**Electron capture at a silicon dangling bond: discrete modes and the time integral**

**Model and generating function**

An electron at the conduction band edge of silicon is captured by a dangling bond at the Si/SiO₂ interface. One electronic state passes to one other through a constant real coupling V, weak enough for the golden rule. The vibrations are harmonic. Capture shifts their equilibrium positions but leaves their frequencies ω_j unchanged and does not mix them. Before capture they are in equilibrium at temperature T, with mean occupations n_j = 1/[exp(ħω_j/k_BT) − 1].

The golden rule reads

k = (2π/ħ) V² Σ_i p_i Σ_f |⟨f|i⟩|² δ(E_i − E_f).

Writing the delta function as an integral over all times gives

k = (V²/ħ²) ∫_{−∞}^{∞} dt exp(−iΔG t/ħ) Π_j F_j(t), F_j(t) = ⟨exp(iH_i t/ħ) exp(−iH_f t/ħ)⟩_j.

Here H_i and H_f are the vibrational Hamiltonians of one mode before and after capture, each measured from its own potential minimum. ΔG is the final minimum minus the initial one; the vibrational free energies cancel because the frequencies are equal.

For one mode, H_f = D(α) H_i D†(α), with D(α) = exp(αa† − α*a), α real and S = α². Hence F = ⟨D(αe^{iωt}) D(−α)⟩. The product of the two displacements is exp(−iS sin ωt) D(β), with |β|² = 2S(1 − cos ωt). The thermal average of D(β) is exp[−|β|²(n + ½)]. Therefore

F_j(t) = exp{−S_j[(2n_j + 1)(1 − cos ω_j t) + i sin ω_j t]}
= exp{−S_j[(2n_j + 1) − (n_j + 1)e^{−iω_j t} − n_j e^{iω_j t}]}.

**Parameters**

The temperature is 300 K and the silicon gap is 1.12 eV (compiled value, Wing 2021). The relaxed capture level is assumed to lie 0.82 eV above the valence band edge, so the energy release is W = −ΔG = 0.30 eV. The following are also assumed:

- coupling V = 0.1 meV;
- one local mode with ε₁ = ħω₁ = 60 meV and S₁ = 2;
- a continuum of slow modes with energies ε from 0 to ε_c = 20 meV, whose total reorganisation energy λ_s = 100 meV is spread evenly over ε.

**Wrong attempt**

*This calculation is wrong; its result must not be used.*

Replace the continuum by a single mode at its mean energy, ε₂ = ε_c/2 = 10 meV, with S₂ = λ_s/ε₂ = 10. Two modes are now left, and the integral is done numerically. To approach infinite limits, take a long window of M = 20 periods of the slow mode, centred on t = 0, with a total length of 8.27 ps:

k_M = (V²/ħ²) ∫_{−Mπħ/ε₂}^{Mπħ/ε₂} dt e^{iWt/ħ} F₁(t) F₂(t).

The result is k_M = 4.74 × 10⁹ s⁻¹. *(Wrong.)*

**The symptom**

Doubling the window to 40 periods gives 9.48 × 10⁹ s⁻¹, twice the first answer. The reason is that ε₁/ε₂ = 6 and W/ε₂ = 30 are integers. The whole integrand repeats after each slow period, and k_M = M k₁.

A second check is equally revealing. Raise W by half a slow quantum, 5 meV. The integrand then changes sign from one period to the next, so the periods cancel in pairs and the computed rate is zero.

**The faulty line**

The fault is the use of the finite-window integral as an approximation to the infinite one after the continuum has been replaced by a discrete mode. With z = 2S√[n(n + 1)] and I_m the modified Bessel function, the expansion of F for one mode is

F(t) = Σ_m P_m e^{−imωt}, P_m = e^{−S(2n+1)} [(n + 1)/n]^{m/2} I_m(z).

For the two modes, the infinite integral is thus a set of delta functions in energy, not a finite rate. At the chosen W, the window gives

k_M = (2π/ħ) V² (M/ε₂) Σ_m P_m⁽¹⁾ P_{p−rm}⁽²⁾, p = W/ε₂, r = ε₁/ε₂.

The factor M/ε₂ stands where a density of final states should be. It is set by the length of the window.

**Mended derivation**

Keep the continuum. An even spread of reorganisation energy means that the modes between ε and ε + dε contribute S = λ_s dε/(ε_c ε). With τ = ε_c t/ħ, x = ε/ε_c, b = ε_c/(2k_BT) and 2n + 1 = coth(bx), the slow modes contribute the factor exp[−A(τ) − i(λ_s/ε_c) Si(τ)], where Si is the sine integral and

A(τ) = (λ_s/ε_c) ∫₀¹ dx coth(bx) (1 − cos xτ)/x.

This factor supplies the damping. Since coth y > 1/y for y > 0, integration by parts gives, for τ > 0,

A(τ) > (2λ_s k_BT/ε_c²) [τ Si(τ) − 1 + cos τ].

The right side grows in proportion to τ at long times, because Si(τ) tends to π/2. The time integral therefore converges. At τ = 4π, where the single slow mode had its first full recurrence, A exceeds 242; the recurrence is suppressed by more than the exponential of this number.

Keeping the continuum instead of a single slow mode changes the damping exponent, plotted here against τ for both cases at T = 300 K, λ_s = 100 meV and ε_c = 20 meV. For the single mode, the exponent S₂(2n₂ + 1)[1 − cos(τ/2)] returns to zero after every slow period, so the slow factor recovers its full magnitude. For the continuum, A(τ) keeps growing and no recurrence appears.

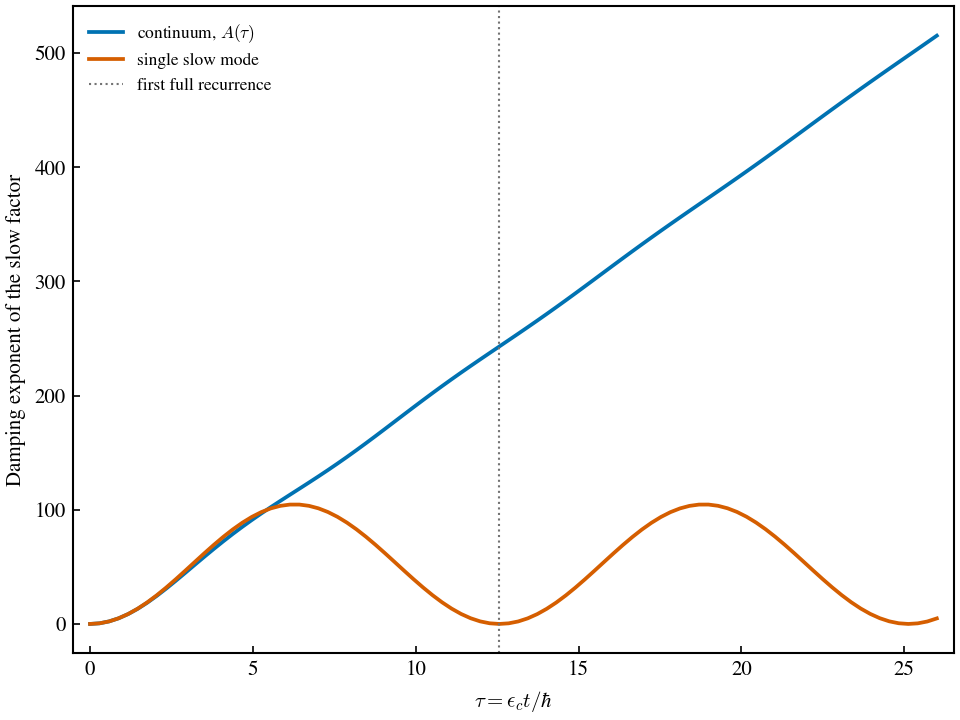

The integrand at −t is the complex conjugate of that at t, so

k = [2V²/(ħε_c)] ∫₀^∞ dτ exp{−A(τ) − S₁(2n₁ + 1)[1 − cos(ε₁τ/ε_c)]} cos Φ(τ),

Φ(τ) = Wτ/ε_c − S₁ sin(ε₁τ/ε_c) − (λ_s/ε_c) Si(τ).

Integration to τ = 4 gives **k = 2.37 × 10⁸ s⁻¹**. Doubling this limit leaves the result unchanged within a relative tolerance of 10⁻⁶.

A closed form gives a separate check. Expand the slow exponent to second order in t. Its real part becomes −σ²t²/(2ħ²), with

σ² = (λ_s/ε_c) ∫₀^{ε_c} dε ε coth[ε/(2k_BT)],

and its imaginary part becomes −λ_s t/ħ. The premise is σ ≫ ε_c, so that the factor decays while τ is still small; here σ/ε_c = 3.62. The Gaussian integral gives

k_G = (2π/ħ) V² Σ_m P_m⁽¹⁾ (2πσ²)^{−1/2} exp[−(W − λ_s − mε₁)²/(2σ²)].

Its value is 2.37 × 10⁸ s⁻¹, and k_G/k = 1.00. The density of final states now comes from the slow modes, with no window length in it.

**Size of the error**

| Calculation | Rate (s⁻¹) |
|---|---|
| Two discrete modes, 20 periods (wrong) | 4.74 × 10⁹ |
| Local mode with slow continuum | 2.37 × 10⁸ |

For this model interface, the wrong rate is too large by a factor of 20.0. The mean capture time 1/k is 4.22 ns, whereas the wrong calculation gives 0.211 ns.

One period of the discrete calculation gives k₁/k = 1.00. The single slow mode thus reproduces the continuum's contribution around t = 0, and the error comes from counting that contribution once per period. A longer window makes it worse in proportion to M.